## How often do sunlight counts alone fake a coincidence in a small avalanche-diode pixel?

My ranging pixel has 4 silicon avalanche diodes. Each count produces an output pulse 1 ns long, and sunlight causes 5 × 10⁶ counts per second in each diode. The pixel reports an event whenever $k=2$ pulses come to overlap. At what rate does sunlight alone produce such events? By what factor does that rate change if I require one more overlapping pulse? I would like to see the derivation for general $N$ and $k$.

---

## Answer

For $N$ diodes, count rate $r$ per diode and pulse width $w$, with $Nrw\ll1$, the accidental rate at level $k$ and its change from one level to the next are

$$
R_k\simeq k\binom{N}{k}r^k w^{k-1},\qquad \frac{R_{k+1}}{R_k}\simeq\frac{N-k}{k}\,rw .
$$

The reduction per added level therefore depends on the level from which you start. The derivation first finds a rate that holds for any $rw$ and then takes the limit of small $Nrw$.

### Premises and conventions

1. The counts of each diode form a Poisson process of constant rate $r$, and the $N$ processes are independent. A count thus neither causes nor prevents any other count, in its own diode or in another.
2. A count sets the output of its diode high for a time $w$. A further count during that time restarts the pulse. The output is therefore high at time $t$ if and only if the diode had at least one count in the interval $(t-w,t]$.
3. Let $M(t)$ be the number of high outputs. An event of level $k$, with $1\le k\le N$, is an instant at which $M$ rises from $k-1$ to $k$. The circuit registers each such rise and adds no resolving time of its own.
4. The pixel has been running for longer than $w$, so the probabilities below do not depend on $t$.

The rate $R_k$ is the mean number of level-$k$ events per unit time. It counts the beginnings of overlaps, not the time spent in overlap.

### Step 1: the probability that one output is high

The number of counts in an interval of length $w$ has a Poisson distribution with mean $rw$. The probability of no count is $e^{-rw}$, so an output is high with probability

$$
p=1-e^{-rw},\qquad 1-p=e^{-rw}.
$$

### Step 2: the rate at which one output rises

An output rises when a count arrives while the output is low. A count arrives in $(t,t+dt)$ with probability $r\,dt$, up to terms of order $dt^2$. Counts in disjoint intervals of a Poisson process are independent, so this probability does not depend on whether the output was low at $t$. The two probabilities multiply, and the rate of rises per diode is

$$
r(1-p)=r e^{-rw}.
$$

The mean duration of one full cycle confirms this. A low period ends with the next count and lasts $1/r$ on average. A high period consists of the gaps between successive counts that are shorter than $w$, followed by a final stretch $w$ without a count. A gap is shorter than $w$ with probability $p$, so the mean number of short gaps in a high period is $p/(1-p)$. The mean length of a short gap is $\frac1p\int_0^w t\,re^{-rt}dt$. The mean high period is therefore

$$
w+\frac{1}{1-p}\int_0^w t\,re^{-rt}\,dt
= w+\frac{e^{rw}-1-rw}{r}=\frac{e^{rw}-1}{r}.
$$

Adding the low period $1/r$ gives a cycle of mean length $e^{rw}/r$. There is one rise per cycle, which again gives the rate $re^{-rw}$.

### Step 3: the rate at which $k$ pulses come to overlap

The count times have continuous distributions and are independent between diodes. The probability that two outputs change at the same instant is therefore zero. Hence $M$ goes from $k-1$ to $k$ when one diode rises while $k-1$ of the other $N-1$ outputs are high.

The other outputs are independent of the rising one, and each is high with probability $p$. The number of them that are high follows a binomial distribution, so the required state has probability

$$
\binom{N-1}{k-1}p^{k-1}(1-p)^{N-k}.
$$

Any of the $N$ diodes can be the one that rises. Multiplying by $N$ and by the rate from Step 2 gives

$$
R_k=N\,r(1-p)\binom{N-1}{k-1}p^{k-1}(1-p)^{N-k}.
$$

The binomial coefficients satisfy

$$
N\binom{N-1}{k-1}=\frac{N!}{(k-1)!\,(N-k)!}=k\binom Nk .
$$

With $p$ from Step 1, the rate becomes

$$
R_k=k\binom Nk\, r\left(1-e^{-rw}\right)^{k-1}e^{-(N-k+1)rw}.
$$

This follows from the premises without any condition on the size of $rw$.

A sum over levels tests it. Every rise of any diode lifts $M$ from some $k-1$ to $k$, so the rates of all levels must add up to the total rate of rises. Since $\sum_k k\binom Nk p^k(1-p)^{N-k}=Np$ is the mean of the binomial distribution,

$$
\sum_{k=1}^{N}R_k=\frac{r(1-p)}{p}\,Np=Nr(1-p),
$$

as required.

### Step 4: the limit of small $Nrw$

Write $x=rw$ and define the leading form

$$
R_k^{(0)}=k\binom Nk r^k w^{k-1}.
$$

The inequality $e^y\ge1+y$ holds for all real $y$. Setting $y=-x$ gives $1-e^{-x}\le x$. Setting $y=x$ gives $e^x-1\ge x$, and multiplication by $e^{-x}$ turns this into $1-e^{-x}\ge xe^{-x}$. Together,

$$
xe^{-x}\le 1-e^{-x}\le x .
$$

For the upper bound on $R_k$, replace $1-e^{-x}$ by $x$ and the remaining exponential by 1. For the lower bound, replace $1-e^{-x}$ by $xe^{-x}$. The exponents then add up to $(k-1)+(N-k+1)=N$, so that

$$
R_k^{(0)}e^{-Nrw}\le R_k\le R_k^{(0)} .
$$

Because $e^{-Nrw}\ge1-Nrw$, the leading form exceeds the full rate by at most the fraction $Nrw$ of the leading form. This is where the condition $Nrw\ll1$ enters, and under it

$$
\boxed{R_k\simeq k\binom Nk r^k w^{k-1}}
$$

### Step 5: where the factor $k$ comes from

The leading form can also be read off from the start times of the pulses. Choose $k$ diodes, which can be done in $\binom Nk$ ways, and let each contribute one pulse. All $k$ pulses overlap if the latest starts less than $w$ after the earliest. Any of the $k$ diodes can be the latest, and it starts at rate $r$. Each of the other $k-1$ must have started within the preceding time $w$, which contributes a factor $rw$ to leading order. The product is $\binom Nk\,k\,r\,(rw)^{k-1}$, the boxed result.

For $k=3$ the factor can be checked without singling out the latest pulse. Let the first diode start at time 0 and the second at $u$, with $|u|<w$. The third must start within $w$ of both, so its start lies between $\max(0,u)-w$ and $\min(0,u)+w$. That interval has length $2w-|u|$, and

$$
\int_{-w}^{w}(2w-|u|)\,du=4w^2-w^2=3w^2 .
$$

Multiplied by $r^3$, this gives $3r^3w^2$ for each set of three diodes, in agreement with $k\,r^kw^{k-1}$.

### Step 6: what one more level gains

In the ratio of the full rates at levels $k+1$ and $k$, with $k<N$, the powers of $p$ and $1-p$ leave $p/(1-p)=e^{rw}-1$. The coefficients obey

$$
(k+1)\binom N{k+1}=\frac{N!}{k!\,(N-k-1)!}=(N-k)\binom Nk .
$$

Therefore

$$
\frac{R_{k+1}}{R_k}=\frac{N-k}{k}\left(e^{rw}-1\right)\simeq\frac{N-k}{k}\,rw ,
$$

where the last form uses $rw\ll1$, which follows from $Nrw\ll1$.

Going from single pulses to pairs multiplies the background by $(N-1)rw$. Going from pairs to triples multiplies it by $(N-2)rw/2$. Since $(N-k)/k=N/k-1$ decreases with $k$, each further level reduces the background by a stronger factor than the one before. For $k\ll N$ the factor is close to $Nrw/k$.

The accidental rate $R_k$ from the full formula is plotted against the count rate $r$ per diode, for $N=$ 4 diodes and a pulse width of $w=$ 1 ns, with a vertical line at your pixel's $r=$ 5 × 10⁶ s⁻¹. At each $r$ shown, the gap between neighbouring curves widens from one level to the next. The curves for higher levels also rise more steeply, so an added level suppresses the background less in brighter sunlight.

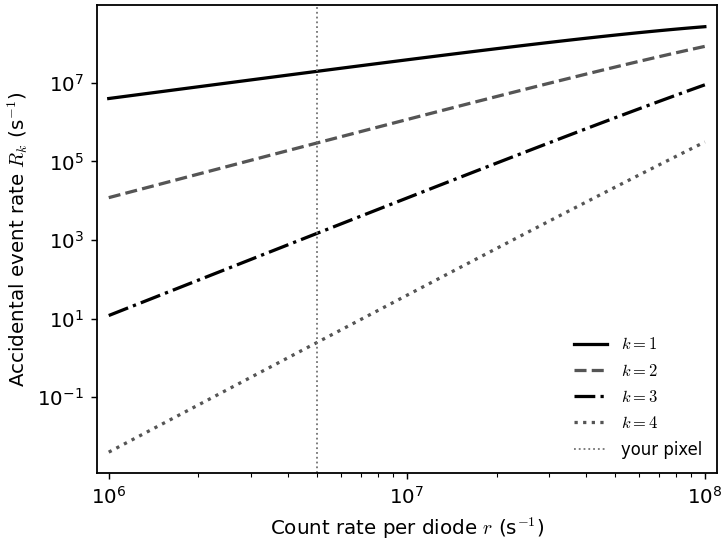

### Your pixel

The inputs are $N=4$, $k=2$, $w=$ 1 ns and $r=$ 5 × 10⁶ s⁻¹. They give

- $rw=$ 0.00500
- $Nrw=$ 0.0200

By Step 4, the leading form is then too high by at most 2.0 % of its own value. For pairs among four diodes it reads

$$
R_2\simeq 2\binom42 r^2w=12\,r^2w ,
$$

which is 3.00 × 10⁵ s⁻¹. The full formula, $R_2=12\,r\,(1-e^{-rw})\,e^{-3rw}$, gives 2.95 × 10⁵ s⁻¹. The leading form is thus too high by 1.7 % of its own value, within the bound.

The step from single pulses to pairs multiplies the background by $3rw=$ 0.0150. Requiring three overlapping pulses instead of two would multiply it by a further $rw=$ 0.00500, leaving $12\,r^3w^2=$ 1500 s⁻¹.

**With the two-pulse condition, sunlight alone therefore triggers your pixel about 2.9 × 10⁵ times per second.**